\section{Second-order expansion for a nearly symmetric rotor}

Consider a rigid, field-free rotor without spin, with rotational constants $A>B>C$. Energies are expressed as frequencies and angular momenta in units of $\hbar$. The body-fixed axes $z,x,y$ lie along the principal axes $a,b,c$. With
\begin{equation}
\bar B=\frac{B+C}{2},\qquad D=A-\bar B,\qquad b=\frac{C-B}{2A-B-C},
\end{equation}
the Hamiltonian $AJ_z^2+BJ_x^2+CJ_y^2$ becomes $\bar B\,\mathbf J^2+D\,w$, where $w=J_z^2-b\,(J_x^2-J_y^2)$. Its levels are
\begin{equation}
E=\bar B X+DW,\qquad X=J(J+1),
\label{eq:ns-energy}
\end{equation}
with $W$ an eigenvalue of $w$. The asymmetry parameter $b$ is negative and vanishes in the prolate limit $B=C$.

In the symmetric-top basis $|J,k\rangle$, with phases chosen to make the ladder-operator elements real and positive, the nonzero elements of $w$ are
\begin{equation}
\begin{aligned}
w_{kk}&=k^2,\qquad w_{k+2,k}=w_{k,k+2}=-\frac b2\sqrt{f(k+1)},\\
f(n)&=[X-n(n-1)]\,[X-n(n+1)].
\end{aligned}
\label{eq:ns-elements}
\end{equation}
For $K=|k|>0$ form the Wang combinations $(|J,K\rangle+s|J,-K\rangle)/\sqrt2$ with $s=\pm1$, and assign $s=+1$ to $K=0$. Since $f$ is even, $w$ splits into blocks of definite $s$ and definite parity of $K$. The elements remain those of Eq.~\eqref{eq:ns-elements}, with two changes: the coupling of $K=0$ to $K=2$ gains a factor $\sqrt2$, and the diagonal element for $K=1$ gains $-sbX/2$. The level labels $J_{K_aK_c}$ are $K_a=K$, with $K_c=J-K$ for $s=+1$ and $K_c=J-K+1$ for $s=-1$.

\subsection*{The twelve levels with $J=2$ and $J=3$}

A $K=2$ doublet requires $J\ge2$, so $J=2$ and $J=3$ form the smallest model of an R-branch cluster containing one. No block is larger than $2\times2$. For both values of $J$, the even-$K$ block with $s=+1$ and its eigenvalues are
\begin{equation}
\begin{pmatrix}0&-2\sqrt g\,b\\-2\sqrt g\,b&4\end{pmatrix},\qquad
W_0,\;W_{2+}=2\mp2\sqrt{1+gb^2},
\label{eq:ns-even}
\end{equation}
where $g=X(X-2)/8$ equals 3 for $J=2$ and 15 for $J=3$. The state with $K=2$, $s=-1$ has no partner, so $W_{2-}=4$. For $J=2$ the odd-$K$ levels are $W_{1s}=1-3sb$. For $J=3$ they follow from
\begin{equation}
\begin{pmatrix}1-6sb&-\sqrt{15}\,b\\-\sqrt{15}\,b&9\end{pmatrix},\qquad
W_{1s},\;W_{3s}=5-3sb\mp\sqrt{(4+3sb)^2+15b^2}.
\label{eq:ns-odd}
\end{equation}
Expansion of the roots gives
\begin{equation}
\begin{aligned}
W_0&=4-W_{2+}=-gb^2+\tfrac14g^2b^4+O(b^6),\\
W_{1s}&=1-6sb-\tfrac{15}{8}b^2+\tfrac{45}{32}sb^3+O(b^4)\qquad(J=3),\\
W_{3s}&=9+\tfrac{15}{8}b^2-\tfrac{45}{32}sb^3+O(b^4)\qquad(J=3).
\end{aligned}
\label{eq:ns-series}
\end{equation}
The branch points in the complex $b$ plane lie at $|b|=1/\sqrt g$ for Eq.~\eqref{eq:ns-even} and at $|b|=\sqrt{2/3}$ for Eq.~\eqref{eq:ns-odd}. All twelve series therefore converge for $|b|<1/\sqrt{15}$.

\subsection*{Comparison with general $J$}

Within a block the unperturbed values $K^2$ are distinct, so nondegenerate perturbation theory applies as $b\to0$ at fixed $J$. Let $\bar W_K$ be the doublet centre, or the single level for $K=0$. For $K=2$ the squared coupling to $K=0$ is doubled in one component and absent in the other, so its average is that of Eq.~\eqref{eq:ns-elements}. For $K=0$ the doubled term equals the sum of the couplings to $k=\pm2$. The denominators $K^2-(K\mp2)^2=\pm4(K\mp1)$ then give, through second order,
\begin{equation}
\bar W_K=K^2+\frac{b^2}{16}\left[\frac{f(K-1)}{K-1}-\frac{f(K+1)}{K+1}\right],\qquad K\ne1.
\end{equation}
Couplings to states beyond $K=J$ drop out because $f(J)=f(J+1)=0$. Inserting $f(n)/n=X^2/n-(2X+1)n+n^3$ yields
\begin{equation}
\bar W_K=K^2+\frac{b^2}{8}\left[\frac{J^2(J+1)^2}{K^2-1}+2J(J+1)-3K^2\right],\qquad K\ne1.
\label{eq:ns-general}
\end{equation}
To this order the $K=2$ doublet is split by $gb^2$, and doublets with $K\ge3$ are unsplit. For $K=1$ the diagonal term and the coupling to $K=3$ give instead
\begin{equation}
W_{1s}=1-\frac{sbX}{2}-\frac{b^2}{32}(X-2)(X-6).
\label{eq:ns-one}
\end{equation}

For $(J,K)=(2,0)$, $(2,2)$, $(3,0)$, $(3,2)$ and $(3,3)$, the coefficients of $b^2$ in Eq.~\eqref{eq:ns-general} are $-3$, $3/2$, $-15$, $15/2$ and $15/8$. These are the values $-g$, $g/2$ and $15/8$ found from Eq.~\eqref{eq:ns-series}; the half arises because $W_{2+}$ moves while $W_{2-}$ stays fixed. Equation~\eqref{eq:ns-one} likewise reproduces both $K=1$ doublets through $b^2$.

The ordering of the constants entered the labels and the sign of $b$, but not the algebra. Exchanging $A$ and $C$ therefore gives the near-oblate expansion, with $\bar B=(A+B)/2$, $D=C-\bar B$, $b=(A-B)/(2C-A-B)$ and $K=K_c$.

\subsection*{The $a$-type cluster $J=3\leftarrow2$}

At $b=0$ a dipole along $a$ connects $J$ to $J+1$ with $\Delta k=0$ and an amplitude even in $k$, thus conserving $K$ and $s$. The lines that continue from these transitions form the cluster. Equations~\eqref{eq:ns-energy} and \eqref{eq:ns-general} place their centres at
\begin{equation}
\bar\nu_K=2\bar B(J+1)+\frac{Db^2}{2}(J+1)\left[\frac{(J+1)^2}{K^2-1}+1\right],\qquad K\ne1.
\end{equation}
For $J=2$ the offsets from $6\bar B$ are $-12Db^2$ for $K=0$ and $6Db^2$ for the $K=2$ centre, whose components lie at $0$ and $12Db^2$. Equation~\eqref{eq:ns-one} puts the $K=1$ lines at offsets $\tfrac32s(B-C)-\tfrac{15}{8}Db^2$.

Take a model molecule of a fluoroalkene process gas, with a dipole component along $a$ and assumed constants $A=60$~GHz, $B=10$~GHz and $C=9$~GHz. For this model $b=-0.00990$, $Db^2=4.950$~MHz and $6\bar B=57.0$~GHz. The offsets, in MHz, are:

\begin{center}
\begin{tabular}{lcrrr}
\hline
Line & $K,s$ & Closed form & Second order & Difference\\
\hline
$3_{13}\leftarrow2_{12}$ & $1,-$ & $-1509.214$ & $-1509.282$ & $0.069$\\
$3_{03}\leftarrow2_{02}$ & $0,+$ & $-59.380$ & $-59.406$ & $0.026$\\
$3_{22}\leftarrow2_{21}$ & $2,-$ & $0$ & $0$ & $0$\\
$3_{21}\leftarrow2_{20}$ & $2,+$ & $59.380$ & $59.406$ & $-0.026$\\
$3_{12}\leftarrow2_{11}$ & $1,+$ & $1490.649$ & $1490.718$ & $-0.069$\\
\hline
\end{tabular}
\end{center}

The next terms of Eq.~\eqref{eq:ns-series} account for the nonzero differences to within one percent. They are $54Db^4=0.0262$~MHz for $K=0$, its negative for the upper $K=2$ line, and $s$ times $\tfrac{45}{32}Db^3=-0.0689$~MHz for $K=1$.

The plot below follows the closed-form and second-order offsets of the $K=0$ and $K=1$ lines as $B$ rises from the prolate limit, with $A=60$~GHz and $C=9$~GHz held fixed; the upper $K=2$ offset is the negative of that for $K=0$. At $B=29.9$~GHz, where $|b|$ reaches the convergence radius $1/\sqrt{15}$ of the even-$K$ series, second order clearly overestimates the magnitude of the $K=0$ offset, while the $K=1$ offsets are still accurate to a few percent.

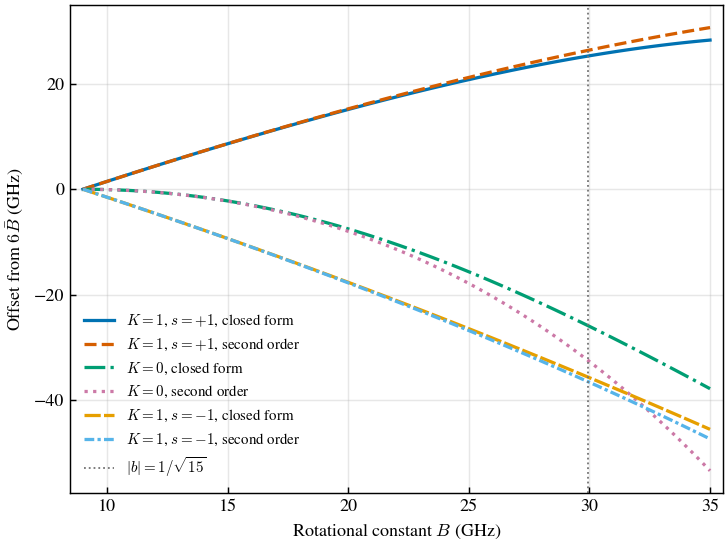

Through second order the cluster determines all three constants: the lower $K=2$ line lies at $3(B+C)$, the $K=1$ splitting is $3(B-C)$, and the $K=2$ splitting is $12Db^2=3(B-C)^2/D$. Applied to the closed-form frequencies, these relations return $A=D+\bar B=60.018$~GHz, against the assumed 60~GHz.